# Comments on exchange gates: a pair of $^{31}$P donors in silicon

**On the model.** Two donors 15 nm apart each bind one electron. The spin operators $\mathbf S_1,\mathbf S_2$ are dimensionless, and $P$ interchanges the spins. With $J>0$, and after removal of the common Zeeman term, which commutes with the rest,

$$H=J\,\mathbf S_1\cdot\mathbf S_2+\tfrac{\Delta}{2}(S_{1z}-S_{2z}).$$

The model takes equal electron $g$ factors and the same hyperfine term $A S_zI_z$ on each donor, with nuclear spin ½. Parallel nuclei then give $\Delta=0$, and antiparallel nuclei give $|\Delta|=|A|$. We choose the labels so that $\Delta\ge0$.

**On "exchange swaps the spins".** The triplet has $P=1$ and $\mathbf S_1\cdot\mathbf S_2=\tfrac14$; the singlet has $P=-1$ and $\mathbf S_1\cdot\mathbf S_2=-\tfrac34$. Hence $\mathbf S_1\cdot\mathbf S_2=P/2-\tfrac14$. Since $P^2=1$,

$$U(\theta)=e^{-i\theta\,\mathbf S_1\cdot\mathbf S_2}=e^{i\theta/4}\left(\cos\tfrac{\theta}{2}-i\sin\tfrac{\theta}{2}\,P\right).$$

So $U(\pi)=e^{-i\pi/4}P$ is SWAP up to a global phase, and $e^{i\pi/8}U(\pi/2)$ squares to SWAP. The half pulse turns $|{\uparrow\downarrow}\rangle$ into $(|{\uparrow\downarrow}\rangle-i|{\downarrow\uparrow}\rangle)/\sqrt2$ up to a phase. Each spin's reduced state is then $\tfrac12\mathbb 1$, so the pair is maximally entangled.

**On "pulse area".** For $\Delta=0$ the Hamiltonians at different times commute. The propagator therefore depends on the pulse through $\theta=\int J\,dt/\hbar$ alone.

**On the data.** These values are made for the exercise. The pulses are rectangular: a programmed duration $\tau$ acts for $\tau+\tau_0$, with the same $J$ and $\tau_0$ for both nuclear settings.

- Parallel nuclei, start $|{\uparrow\downarrow}\rangle$: the probability of $|{\downarrow\uparrow}\rangle$ has its first two maxima at $\tau_1=$ 46.2 ns and $\tau_2=$ 145.8 ns, each with standard error $s=$ 0.4 ns.
- Antiparallel nuclei, singlet prepared just before the pulse and projected just after it: the return probability has period $T_a=$ 8.52 ns in $\tau$, with standard error $s_a=$ 0.03 ns.

The three errors are independent. Sought are $J$, $\tau_0$ and $\Delta$.

**On reading $J$ from maxima.** The transfer probability is $\sin^2(\theta/2)$ with $\theta=2\pi(\tau+\tau_0)/T$ and $T=h/J$. We take $0\le\tau_0<T/2$, so a scan from $\tau=0$ meets $\theta=\pi$ first and $3\pi$ next. Thus

$$T=\tau_2-\tau_1,\qquad \tau_0=\frac T2-\tau_1=\frac{\tau_2-3\tau_1}{2}.$$

Linear error propagation gives $\sigma_J/J=\sqrt2\,s/T$ and $\sigma_{\tau_0}=\sqrt{10}\,s/2$. The results are $J/h=$ 10.04 ± 0.06 MHz and $\tau_0=$ 3.6 ± 0.6 ns.

**On reading $\Delta$ from a period.** In the basis $|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle$,

$$H=-\tfrac J4+\tfrac12(\Delta\sigma_z+J\sigma_x),\qquad \hbar\Omega=\sqrt{J^2+\Delta^2}.$$

For an actual duration $t$ the singlet returns with probability $1-(\Delta/\hbar\Omega)^2\sin^2(\Omega t/2)$. Its period is $T_a=2\pi/\Omega$, independent of $\tau_0$. Therefore

$$\Delta=h\sqrt{\frac1{T_a^2}-\frac1{T^2}},\qquad
\sigma_\Delta=\frac{h^2}{\Delta}\sqrt{\frac{s_a^2}{T_a^6}+\frac{2s^2}{T^6}}.$$

This gives $\Delta/h=$ 116.9 ± 0.4 MHz, which is also the model's $|A|/h$.

**On "halve the pulse".** With parallel nuclei, SWAP needs the programmed time $\tau_1$. For its square root the actual duration is halved, not the programmed one:

$$\tau_h=\frac T4-\tau_0=\frac{5\tau_1-\tau_2}{4},\qquad \sigma_h=\frac{\sqrt{26}}4\,s.$$

Hence $\tau_h=$ 21.3 ± 0.5 ns. Treating $T$ and $\tau_0$ as independent would give $\sqrt{42}\,s/4$; their covariance $2s^2$ accounts for the difference.

The programmed duration $\tau$ is varied in the plot of the transfer probability from $|{\uparrow\downarrow}\rangle$ to $|{\downarrow\uparrow}\rangle$ for parallel nuclei, with $T=$ 99.6 ns and $\tau_0=$ 3.6 ns held fixed. The curve crosses ½ at $\tau_h$, before $\tau_1/2$, where the probability is already 0.56; it reaches its maximum at $\tau_1$.

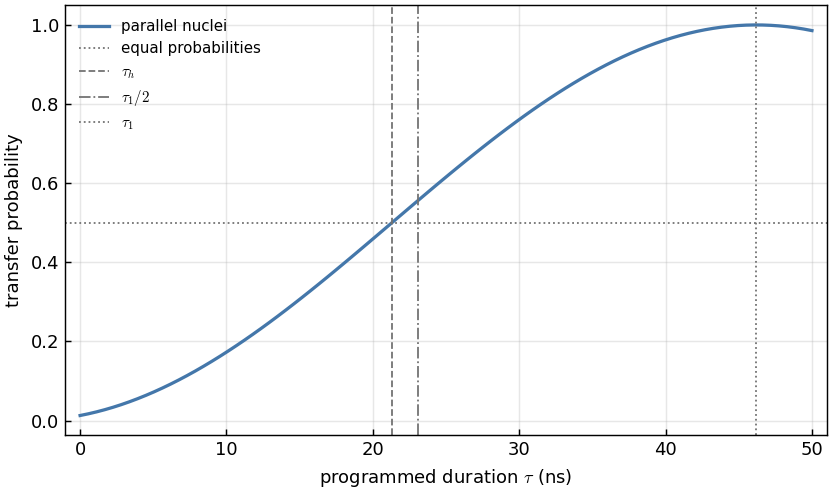

An angle error $\delta$ gives the gate overlap

$$\frac{|\mathrm{Tr}\,U(\delta)|^2}{16}=1-\frac34\sin^2\frac\delta2.$$

To lowest order the mean loss is $3\sigma_\theta^2/16$ with $\sigma_\theta=2\pi\sigma_h/T$, here 1.9 × 10⁻⁴.

**On "the same area gives controlled-Z".** Now let the nuclei be antiparallel. The parallel electron states acquire $e^{-i\theta/4}$. The antiparallel block is

$$e^{i\theta/4}\left[\cos\tfrac{\Omega t}{2}-i\sin\tfrac{\Omega t}{2}\,\frac{\Delta\sigma_z+J\sigma_x}{\hbar\Omega}\right].$$

Its diagonal entries in the bracket are complex conjugates, so their phases are those of opposite $z$ rotations of the two spins. The transfer probability is at most $J^2/(J^2+\Delta^2)$, here 0.0073. As $J/\Delta\to0$ at fixed $\theta$, what remains besides these rotations is $e^{-i\theta S_{1z}S_{2z}}$. At $\theta=\pi$,

$$e^{-i\pi S_{1z}S_{2z}}=e^{-i\pi/4}\,[\mathrm{diag}(1,i)\otimes\mathrm{diag}(1,i)]\,\mathrm{CZ}.$$

The programmed time is again $\tau_1$.

**On the omitted dipolar term.** For spins at distance $r$ this term is $D(\mathbf S_1\cdot\mathbf S_2-3S_{1r}S_{2r})$, with $D=\mu_0(g\mu_B)^2/(4\pi r^3)$. Its eigenvalues are $D$, $0$ and twice $-D/2$, so its norm is $D$. Over a pulse of area $\pi$ it changes the propagator by at most $D t/\hbar=\pi D/J$ in norm. With an assumed $g=$ 2, this bound is 0.0048.